\section*{Kramers transmission factor at moderate to strong friction}

\subsection*{Statement}

A classical particle of mass $m$, position $x$ and velocity $v=\dot x$ moves in a potential $V(x)$ and is coupled to a heat bath at temperature $T$, with $\beta=1/k_BT$. Its motion obeys the Langevin equation
\begin{equation}\label{eq:langevin}
m\ddot x=-V'(x)-m\gamma\dot x+\xi(t),\qquad
\langle\xi(t)\xi(t')\rangle=2m\gamma k_BT\,\delta(t-t'),
\end{equation}
where $\xi$ is a Gaussian force of zero mean. The friction coefficient $\gamma>0$ is a rate: the mean velocity of a free particle decays as $e^{-\gamma t}$. The potential has a minimum, the reactant well, at $x_0<0$ and a maximum of height $E_b$ at $x=0$, with the products at $x>0$. The angular frequencies $\omega_0$ and $\omega_b$ are defined by
\begin{equation}\label{eq:parabolas}
V\simeq\tfrac12 m\omega_0^2(x-x_0)^2\ \ \text{near }x_0,\qquad
V\simeq E_b-\tfrac12 m\omega_b^2x^2\ \ \text{near }0 .
\end{equation}
The rate constant $k$ is the stationary net flux over this one barrier divided by the population of the well. The premises are the following.
\begin{enumerate}
\item[(i)] The friction is independent of position and has no memory, as in Eq.~\eqref{eq:langevin}.
\item[(ii)] The barrier is high, $\beta E_b\gg1$, and $V$ may be replaced by the parabolas \eqref{eq:parabolas} over several thermal lengths, $(\beta m\omega_0^2)^{-1/2}$ in the well and $\ell=(\beta m\omega_b^2)^{-1/2}$ at the barrier.
\item[(iii)] The particles in the well, and those that approach the barrier region from it, have the equilibrium distribution.
\item[(iv)] No particles approach from the product side: those that have left the barrier region towards $x>0$ are removed.
\end{enumerate}

\paragraph{Result.} Under these premises
\begin{equation}\label{eq:rate}
k=\kappa\,k_{\rm TST},\qquad
k_{\rm TST}=\frac{\omega_0}{2\pi}\,e^{-\beta E_b},
\end{equation}
where $k_{\rm TST}$ is the transition-state rate for the dividing point $x=0$, and the transmission factor is
\begin{equation}\label{eq:kappa}
\kappa=\frac{\lambda}{\omega_b},\qquad
\lambda=\sqrt{\omega_b^2+\frac{\gamma^2}{4}}-\frac{\gamma}{2}.
\end{equation}

The quantity $\lambda$ is the positive root of
\begin{equation}\label{eq:lambda}
\lambda^2+\gamma\lambda=\omega_b^2 .
\end{equation}
On the parabolic barrier the average of Eq.~\eqref{eq:langevin} is $\langle\ddot x\rangle+\gamma\langle\dot x\rangle=\omega_b^2\langle x\rangle$, with solutions $e^{\lambda t}$ and $e^{-(\lambda+\gamma)t}$. Thus $\kappa$ is the growth rate of a displacement from the barrier top with friction, divided by the growth rate without it.

With $r=\gamma/\omega_b$, Eq.~\eqref{eq:lambda} reads $1/\kappa-\kappa=r$. The factor $\kappa$ therefore depends on $r$ alone and falls monotonically from 1 to 0 as $r$ increases. Expansion of the square root gives
\begin{equation}\label{eq:limits}
\kappa=1-\frac r2+\frac{r^2}{8}+O(r^4)\quad(r\ll1),\qquad
\kappa=\frac1r-\frac1{r^3}+O(r^{-5})\quad(r\gg1).
\end{equation}
At strong friction $\kappa\to\omega_b/\gamma$ and $k\to(\omega_0\omega_b/2\pi\gamma)\,e^{-\beta E_b}$. For $\gamma\ll\omega_b$ the formula gives $\kappa\to1$, subject to premise (iii), which puts the lower bound \eqref{eq:supply} on $\gamma$.

\subsection*{First derivation: stationary flux in phase space}

\paragraph{The equation for the density.} The Fokker--Planck equation that belongs to Eq.~\eqref{eq:langevin} is the Kramers equation for the density $P(x,v,t)$,
\begin{equation}\label{eq:kramers}
\partial_tP=-v\,\partial_xP+\frac{V'}{m}\,\partial_vP
+\gamma\,\partial_v(vP)+\frac{\gamma}{\beta m}\,\partial_v^2P .
\end{equation}
Integration over $v$ removes the last three terms and leaves the continuity equation $\partial_tn+\partial_xj=0$ for $n=\int P\,dv$ and $j=\int vP\,dv$. In a stationary state $j$ is independent of $x$ in the barrier region and may be evaluated at $x=0$.

The Boltzmann factor $e^{-\beta H}$, with $H=\frac12mv^2+V(x)$, is a stationary solution that carries no flux. To obtain one that does, write
\begin{equation}\label{eq:PF}
P=\frac1Z\,F(x,v)\,e^{-\beta H},\qquad
Z=\iint_{\rm well}e^{-\beta H}\,dx\,dv=\frac{2\pi}{\beta m\omega_0},
\end{equation}
where the Gaussian integral for $Z$ uses premise (ii). Premise (iii) requires $F\to1$ on the reactant side, and premise (iv) requires $F\to0$ on the product side. With $F=1$ in the well the population is 1, so that $k=j$.

Insert Eq.~\eqref{eq:PF} into Eq.~\eqref{eq:kramers} with $\partial_tP=0$. The terms without a derivative of $F$ cancel, because $e^{-\beta H}$ is a solution. The friction term contributes $+\gamma v\,\partial_vF$ and the cross term of the second derivative contributes $-2\gamma v\,\partial_vF$. With $V'/m=-\omega_b^2x$ at the barrier,
\begin{equation}\label{eq:F}
-v\,\partial_xF-(\omega_b^2x+\gamma v)\,\partial_vF
+\frac{\gamma}{\beta m}\,\partial_v^2F=0 .
\end{equation}

\paragraph{Reduction to one variable.} Seek a solution that depends on the single combination $u=x-av$, where the constant $a$ is a time. Then $\partial_xF=F'$, $\partial_vF=-aF'$ and $\partial_v^2F=a^2F''$, and Eq.~\eqref{eq:F} becomes
\begin{equation}\label{eq:Fu}
\bigl[a\omega_b^2x-(1-\gamma a)v\bigr]F'+\frac{\gamma a^2}{\beta m}\,F''=0 .
\end{equation}
This is an ordinary differential equation if the bracket is a function of $u$. The coefficient of $x$ fixes that function as $a\omega_b^2u$, and the coefficient of $v$ then requires
\begin{equation}\label{eq:a}
\omega_b^2a^2+\gamma a=1 .
\end{equation}
By Eq.~\eqref{eq:lambda} the two roots are $a=\lambda/\omega_b^2$ and $a=-1/\lambda$. For either root,
\begin{equation}\label{eq:ode}
F''=-\frac{u}{\sigma^2}\,F',\qquad \sigma^2=\frac{\gamma a}{\beta m\omega_b^2},
\end{equation}
so that $F'$ is proportional to $\exp(-u^2/2\sigma^2)$. For the negative root $\sigma^2<0$, and every nonconstant solution is unbounded and violates the boundary conditions. Hence $a=\lambda/\omega_b^2$, and the solution with $F(-\infty)=1$ and $F(+\infty)=0$ is
\begin{equation}\label{eq:erfc}
F(u)=\frac{1}{\sqrt{2\pi}\,\sigma}\int_u^\infty e^{-w^2/2\sigma^2}\,dw
=\frac12\,\mathrm{erfc}\!\left(\frac{x-av}{\sqrt2\,\sigma}\right).
\end{equation}

\paragraph{Width of the transition region.} Equation \eqref{eq:erfc} is the probability that $x-av+\eta<0$, where $\eta$ is a Gaussian variable of zero mean and variance $\sigma^2$. Averaging over the Maxwell distribution of $v$ adds $a^2/\beta m$ to the variance, and by Eq.~\eqref{eq:a}
\begin{equation}\label{eq:width}
\sigma^2+\frac{a^2}{\beta m}=\frac{\gamma a+\omega_b^2a^2}{\beta m\omega_b^2}=\ell^2 .
\end{equation}
The density $n(x)$ is therefore its equilibrium value multiplied by $\frac12\mathrm{erfc}(x/\sqrt2\,\ell)$. This factor passes from 1 to 0 within a few lengths $\ell$ for every $\gamma$, that is, within the range in which premise (ii) allows the parabola. The solution thus joins the equilibrium distribution of the well, as was supposed in setting the population to 1.

\paragraph{The flux.} At $x=0$,
\begin{equation}\label{eq:j}
j=\frac{e^{-\beta E_b}}{Z}\int_{-\infty}^{\infty}v\,F(-av)\,e^{-\beta mv^2/2}\,dv .
\end{equation}
Transition-state theory counts the equilibrium flux with $v>0$, which amounts to replacing $F(-av)$ by the unit step in $v$. The integral is then $1/\beta m$, and $e^{-\beta E_b}/\beta mZ$ is the $k_{\rm TST}$ of Eq.~\eqref{eq:rate}. For the solution \eqref{eq:erfc}, integrate by parts with $v\,e^{-\beta mv^2/2}=-(\beta m)^{-1}\partial_ve^{-\beta mv^2/2}$. The boundary terms vanish, and
\begin{equation}\label{eq:jint}
\frac{j}{k_{\rm TST}}
=\frac{a}{\sqrt{2\pi}\,\sigma}\int_{-\infty}^{\infty}
\exp\!\left[-\frac{v^2}{2}\left(\beta m+\frac{a^2}{\sigma^2}\right)\right]dv
=\frac{a}{\sqrt{\beta m\sigma^2+a^2}} .
\end{equation}
By Eq.~\eqref{eq:width} the last square root equals $1/\omega_b$. Hence $\kappa=a\omega_b=\lambda/\omega_b$, which is Eq.~\eqref{eq:kappa}.

\subsection*{Second derivation: normal modes of particle and bath}

\paragraph{A Hamiltonian for the friction.} Represent the bath by $N$ harmonic oscillators with mass-weighted coordinates $y_j$, frequencies $\omega_j>0$ and coupling constants $c_j$. With $q=\sqrt m\,x$, the total energy is
\begin{equation}\label{eq:ham}
\mathcal H=\tfrac12\dot q^2+V(x)+\tfrac12\sum_{j=1}^N\bigl(\dot y_j^2+\omega_j^2z_j^2\bigr),\qquad
z_j=y_j-\frac{c_jq}{\omega_j^2}.
\end{equation}
The equations of motion are $\ddot y_j=-\omega_j^2z_j$ and $m\ddot x=-V'+\sqrt m\sum_jc_jz_j$. For a given path $q(t)$ the first is solved by
\begin{equation}\label{eq:z}
z_j(t)=z_j(0)\cos\omega_jt+\frac{\dot y_j(0)}{\omega_j}\sin\omega_jt
-\frac{c_j}{\omega_j^2}\int_0^t\cos\omega_j(t-t')\,\dot q(t')\,dt' .
\end{equation}
Substitution in the second gives the generalised Langevin equation
\begin{equation}\label{eq:gle}
m\ddot x=-V'(x)-m\int_0^t\Gamma(t-t')\,\dot x(t')\,dt'+\xi(t),\qquad
\Gamma(t)=\sum_j\frac{c_j^2}{\omega_j^2}\cos\omega_jt ,
\end{equation}
in which $\xi$ collects the first two terms of Eq.~\eqref{eq:z}, each multiplied by $\sqrt m\,c_j$. Let the initial state of the bath be canonical at the given $x$. Then $z_j(0)$ and $\dot y_j(0)$ are independent Gaussian variables of zero mean, with variances $k_BT/\omega_j^2$ and $k_BT$. The force $\xi$ is therefore Gaussian with zero mean, and $\langle\xi(t)\xi(t')\rangle=mk_BT\,\Gamma(t-t')$.

The Laplace transform of the memory kernel is
\begin{equation}\label{eq:laplace}
\hat\Gamma(s)=\int_0^\infty e^{-st}\,\Gamma(t)\,dt
=\sum_j\frac{c_j^2}{\omega_j^2}\,\frac{s}{s^2+\omega_j^2}.
\end{equation}
Now let $N\to\infty$ in such a way that the weights $c_j^2/\omega_j^2$ are distributed over $\omega>0$ with density $(2\gamma/\pi)\,\omega_c^2/(\omega^2+\omega_c^2)$, where $\omega_c$ is a cutoff frequency. The sums become integrals and give
\begin{equation}\label{eq:drude}
\Gamma(t)=\gamma\omega_c\,e^{-\omega_c|t|},\qquad
\hat\Gamma(s)=\frac{\gamma\omega_c}{s+\omega_c}.
\end{equation}
For $\omega_c\to\infty$ the kernel tends to $2\gamma\,\delta(t)$, of which half lies within the range of the integral in Eq.~\eqref{eq:gle}, and $\hat\Gamma(s)\to\gamma$. Equation \eqref{eq:gle} then becomes Eq.~\eqref{eq:langevin}. The rate is calculated at finite $N$, and these two limits are taken afterwards in the order given.

\paragraph{The normal modes.} The potential energy in Eq.~\eqref{eq:ham} is stationary where $V'=0$ and all $z_j=0$. It has a minimum of energy 0 at $x=x_0$ and a saddle point of energy $E_b$ at $x=0$, so the coupling leaves the barrier height unchanged. At either point its Hessian $K$ with respect to $(q,y_1,\dots,y_N)$ has the elements
\begin{equation}\label{eq:hessian}
K_{qq}=\epsilon+\sum_j\frac{c_j^2}{\omega_j^2},\qquad
K_{qj}=K_{jq}=-c_j,\qquad K_{ij}=\omega_j^2\delta_{ij},
\end{equation}
with $\epsilon=\omega_0^2$ for the matrix $K_0$ at the minimum and $\epsilon=-\omega_b^2$ for the matrix $K_b$ at the saddle. In $K+s^2I$, add to the first row each row $j$ multiplied by $c_j/(\omega_j^2+s^2)$. The matrix becomes triangular, with first diagonal element $s^2+K_{qq}-\sum_jc_j^2/(\omega_j^2+s^2)$. With Eq.~\eqref{eq:laplace},
\begin{equation}\label{eq:det}
\det(K+s^2I)=\bigl[s^2+s\hat\Gamma(s)+\epsilon\bigr]\prod_j(\omega_j^2+s^2).
\end{equation}

The function $s^2+s\hat\Gamma(s)$ vanishes at $s=0$, has a positive slope for $s>0$ and grows without bound. The bracket therefore has no zero with $s\ge0$ at the minimum, and one simple zero $s=\Lambda>0$ at the saddle, given by the Grote--Hynes equation
\begin{equation}\label{eq:gh}
\Lambda^2+\Lambda\hat\Gamma(\Lambda)=\omega_b^2 .
\end{equation}
It follows that $K_0$ is positive definite, while $K_b$ has one negative eigenvalue $-\Lambda^2$ and $N$ positive eigenvalues $\Omega_j^2$. Setting $s=0$ in Eq.~\eqref{eq:det} gives
\begin{equation}\label{eq:products}
\det K_0=\omega_0^2\prod_j\omega_j^2,\qquad
\Lambda^2\prod_j\Omega_j^2=\omega_b^2\prod_j\omega_j^2 .
\end{equation}

\paragraph{A surface that is not recrossed.} By Eq.~\eqref{eq:hessian} the eigenvector of the negative eigenvalue has the components $y_j=c_jq/(\omega_j^2+\Lambda^2)$. The unstable normal coordinate is therefore, up to a positive normalising factor,
\begin{equation}\label{eq:rho}
\rho\propto q+\sum_j\frac{c_jy_j}{\omega_j^2+\Lambda^2}.
\end{equation}
In the parabolic region it separates from the stable modes and obeys $\ddot\rho=\Lambda^2\rho$, so that
\begin{equation}\label{eq:rhot}
\rho(t)=\tfrac12\bigl(\rho+\dot\rho/\Lambda\bigr)_{t=0}\,e^{\Lambda t}
+\tfrac12\bigl(\rho-\dot\rho/\Lambda\bigr)_{t=0}\,e^{-\Lambda t}.
\end{equation}
The stable modes stay bounded and the unstable eigenvector has a nonzero $q$ component, so at large $|\rho|$ the sign of $x$ is that of $\rho$. A trajectory has thus come from the reactant side if $\rho-\dot\rho/\Lambda<0$ and from the product side if $\rho-\dot\rho/\Lambda>0$. Premises (iii) and (iv) assign the canonical density to the first class and zero density to the second. This distribution is stationary, since both $\mathcal H$ and the sign of $\rho-\dot\rho/\Lambda$ are conserved.

On the surface $\rho=0$ the occupied states are those with $\dot\rho>0$. They continue as $\rho(t)=(\dot\rho(0)/\Lambda)\sinh\Lambda t$ and do not return. The net flux is therefore the one-way equilibrium flux through $\rho=0$, which is the transition-state expression for this surface.

\paragraph{The flux.} The transformation to normal modes is orthogonal and preserves the volume element of coordinates and velocities. Each stable mode of frequency $\Omega$ contributes a factor $2\pi/\beta\Omega$ to the integral of $e^{-\beta\mathcal H}$, and the unstable mode contributes $\int_0^\infty\dot\rho\,e^{-\beta\dot\rho^2/2}\,d\dot\rho=1/\beta$ to the flux. The well has $N+1$ stable modes, whose frequencies have the product $\sqrt{\det K_0}$. Flux divided by population is
\begin{equation}\label{eq:tst}
k=\frac{\beta^{-1}(2\pi/\beta)^N\,e^{-\beta E_b}\big/\prod_j\Omega_j}
{(2\pi/\beta)^{N+1}\big/\sqrt{\det K_0}}
=\frac{\Lambda}{\omega_b}\,\frac{\omega_0}{2\pi}\,e^{-\beta E_b},
\end{equation}
where the second equality uses Eq.~\eqref{eq:products}. The bath frequencies have cancelled, and the bath enters through $\hat\Gamma(\Lambda)$ alone. In the limit $\hat\Gamma\to\gamma$, Eq.~\eqref{eq:gh} becomes Eq.~\eqref{eq:lambda}, so $\Lambda\to\lambda$ and Eqs.~\eqref{eq:rate} and \eqref{eq:kappa} follow.

\subsection*{What each route assumes}

\paragraph{Both routes.} Both use classical mechanics and premises (ii) to (iv). The parabolic barrier makes the force linear, which permits the reduction to one variable in the first route and the separation of normal modes in the second. The harmonic well enters through the population and supplies the factor $\omega_0$, which is why $\kappa$ does not contain it.

\paragraph{The first route.} It needs premise (i) from the start, because Eq.~\eqref{eq:kramers} presupposes that $(x,v)$ is a Markov process driven by Gaussian white noise. It needs no model of the bath beyond the relation between noise and friction in Eq.~\eqref{eq:langevin}. The dependence on $x-av$ is a trial form, justified by the fact that it solves the equation and meets both boundary conditions. The dividing point stays at $x=0$, and $\kappa<1$ arises because $F(-av)$ is below 1 for $v>0$ and above 0 for $v<0$.

\paragraph{The second route.} It assumes a harmonic bath, coupled linearly and canonically distributed. By Eq.~\eqref{eq:gle} any two such baths with the same $\Gamma(t)$ give the same statistics for $x(t)$, so the oscillators need not be identified with physical modes. The linear coupling makes the friction in Eq.~\eqref{eq:gle} independent of position. The absence of memory enters in the last step, and Eqs.~\eqref{eq:gh} and \eqref{eq:tst} hold with memory as well. For the kernel \eqref{eq:drude}, $\hat\Gamma(s)<\gamma$ at all $s>0$, so $\Lambda>\lambda$: this memory raises the transmission factor at fixed $\gamma$.

The second route needs no trial form, and it yields that of the first. Insert $y_j=z_j+c_jq/\omega_j^2$ in Eq.~\eqref{eq:rho}. The coefficient of $q$ becomes $1+\hat\Gamma(\Lambda)/\Lambda=\omega_b^2/\Lambda^2$, and the condition for having come from the reactant side reads
\begin{equation}\label{eq:eta}
x-\frac{\Lambda}{\omega_b^2}\,v+\eta<0,\qquad
\eta=\frac{\Lambda^2}{\sqrt m\,\omega_b^2}\sum_j\frac{c_j\,(z_j-\dot y_j/\Lambda)}{\omega_j^2+\Lambda^2}.
\end{equation}
In the canonical distribution at fixed $x$ and $v$, $\eta$ is Gaussian with zero mean and variance $\Lambda\hat\Gamma(\Lambda)/\beta m\omega_b^4$. Without memory this variance is $\sigma^2$, and the probability of the condition \eqref{eq:eta} is the function $F$ of Eq.~\eqref{eq:erfc}.

\paragraph{The supply from the well.} Neither route derives premise (iii), and the motion in the well restricts it at weak friction. Let $S=\int mv^2\,dt$ be the action of the undamped orbit of energy $E_b$ that leaves a barrier top, passes through the well and arrives at a barrier top. By Eq.~\eqref{eq:langevin}, $\dot H=-m\gamma v^2+\xi v$. To first order in $\gamma$, one such passage removes the energy $\gamma S$ by friction, and the noise spreads the energy with variance $2m\gamma k_BT\int v^2\,dt=2k_BT\gamma S$.

The equilibrium flux through $x=0$ is distributed as $e^{-\beta(H-E_b)}$ over $H>E_b$, in a band of width $k_BT$. At weak friction the particles in this band escape, and by premise (iv) none come back. Refilling the band within one passage requires the energy spread $\sqrt{2k_BT\gamma S}$ to exceed $k_BT$. We therefore take as the condition for premise (iii)
\begin{equation}\label{eq:supply}
\Delta=\beta\gamma S\gg1 .
\end{equation}
The value $\kappa\simeq1$ thus belongs to the window $1/\beta S\ll\gamma\ll\omega_b$, and Eq.~\eqref{eq:kappa} makes no statement about the limit $\gamma\to0$ at fixed temperature.

\subsection*{Example: a model of a Cu adatom hop on Cu(100)}

Let $x$ run along the line that joins neighbouring adsorption sites, with $m=63.546$ amu and $T=300$ K. Take the model potential
\begin{equation}\label{eq:cos}
V(x)=\frac{E_b}{2}\left(1+\cos\frac{2\pi x}{d}\right),\qquad
\omega_0=\omega_b=\frac{\pi}{d}\sqrt{\frac{2E_b}{m}},
\end{equation}
with an assumed barrier $E_b=0.5$ eV and an assumed site spacing $d=0.25$ nm. All the results below are those of this model. Here $\beta E_b=19.3$ and $\omega_b=15.5$ ps$^{-1}$, and the transition-state rate over one barrier is $k_{\rm TST}=9.82$ ms$^{-1}$.

The thermal length at the barrier is $\ell=12.8$ pm. At $x=\ell$ the quartic term of $V$, the first one dropped under premise (ii), is $k_BT/(12\beta E_b)=0.0043\,k_BT$. The action from one barrier top to the next is
\begin{equation}\label{eq:action}
S=\int_{-d}^0\sqrt{2m(E_b-V)}\,dx=\frac{4E_b}{\omega_b},
\end{equation}
so that $\Delta=4\beta E_b\,r$, which equals 1 at $r=0.013$.

The table gives $\kappa$ and $k$ from Eqs.~\eqref{eq:kappa} and \eqref{eq:rate} for five assumed values of $r$. Its last column admits memory in the friction and solves Eq.~\eqref{eq:gh} with the kernel \eqref{eq:drude}. The cutoff is assumed to be the Debye frequency, $\omega_c=k_B\Theta_D/\hbar=44.9$ ps$^{-1}$, with $\Theta_D=343$ K for bulk copper (compiled value, listed by Wikipedia).

\begin{center}
\begin{tabular}{cccccc}
\hline
$r$ & $\gamma$ (ps$^{-1}$) & $\Delta$ & $\kappa$ & $k$ (ms$^{-1}$) & $\Lambda/\omega_b$\\
\hline
0.2 & 3.10 & 15.5 & 0.905 & 8.89 & 0.927\\
0.5 & 7.74 & 38.7 & 0.781 & 7.67 & 0.824\\
1 & 15.5 & 77.4 & 0.618 & 6.07 & 0.673\\
3 & 46.5 & 232 & 0.303 & 2.97 & 0.331\\
10 & 155 & 774 & 0.0990 & 0.972 & 0.102\\
\hline
\end{tabular}
\end{center}

In every row $\Delta>10$, in accord with condition \eqref{eq:supply}. At $r=1$ the memory raises the rate by 9.0 per cent. At $r=10$ the strong-friction form $\omega_b/\gamma$ exceeds $\kappa$ by 0.99 per cent.

The plot below shows $\kappa$ against $r$, together with its limiting forms 1 and $1/r$ and with the factor $\Lambda/\omega_b$ for the kernel \eqref{eq:drude} at fixed $\omega_c/\omega_b=2.9$. Memory raises the transmission factor mainly in the crossover around $r=1$, and the two results approach the same limits on either side. The vertical line marks $\Delta=1$ for this model, at $r=0.013$; by condition \eqref{eq:supply} the curves give the rate only well to the right of it.

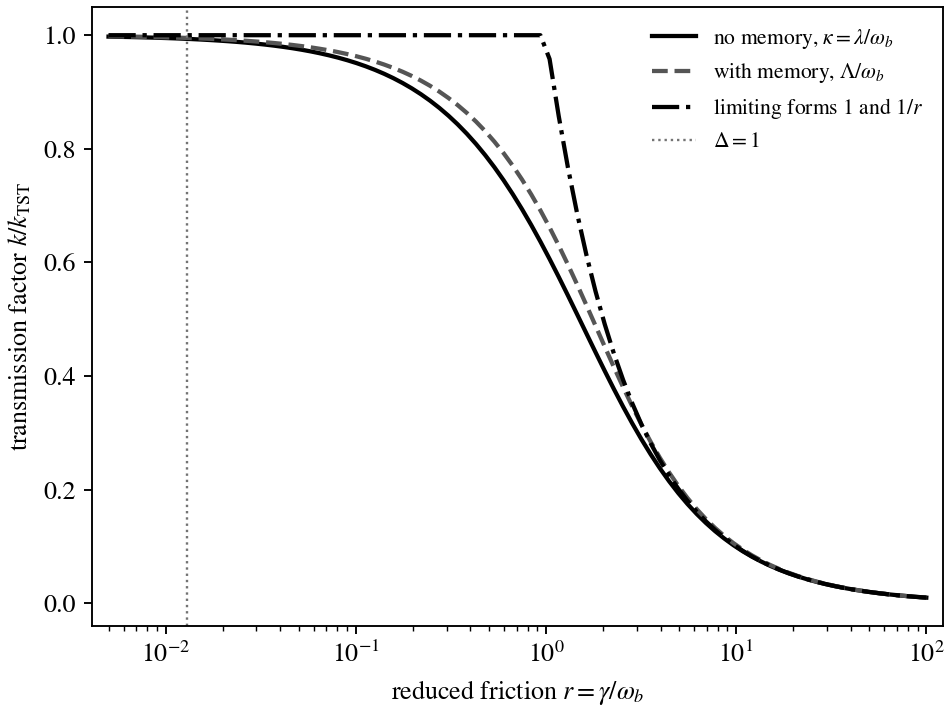

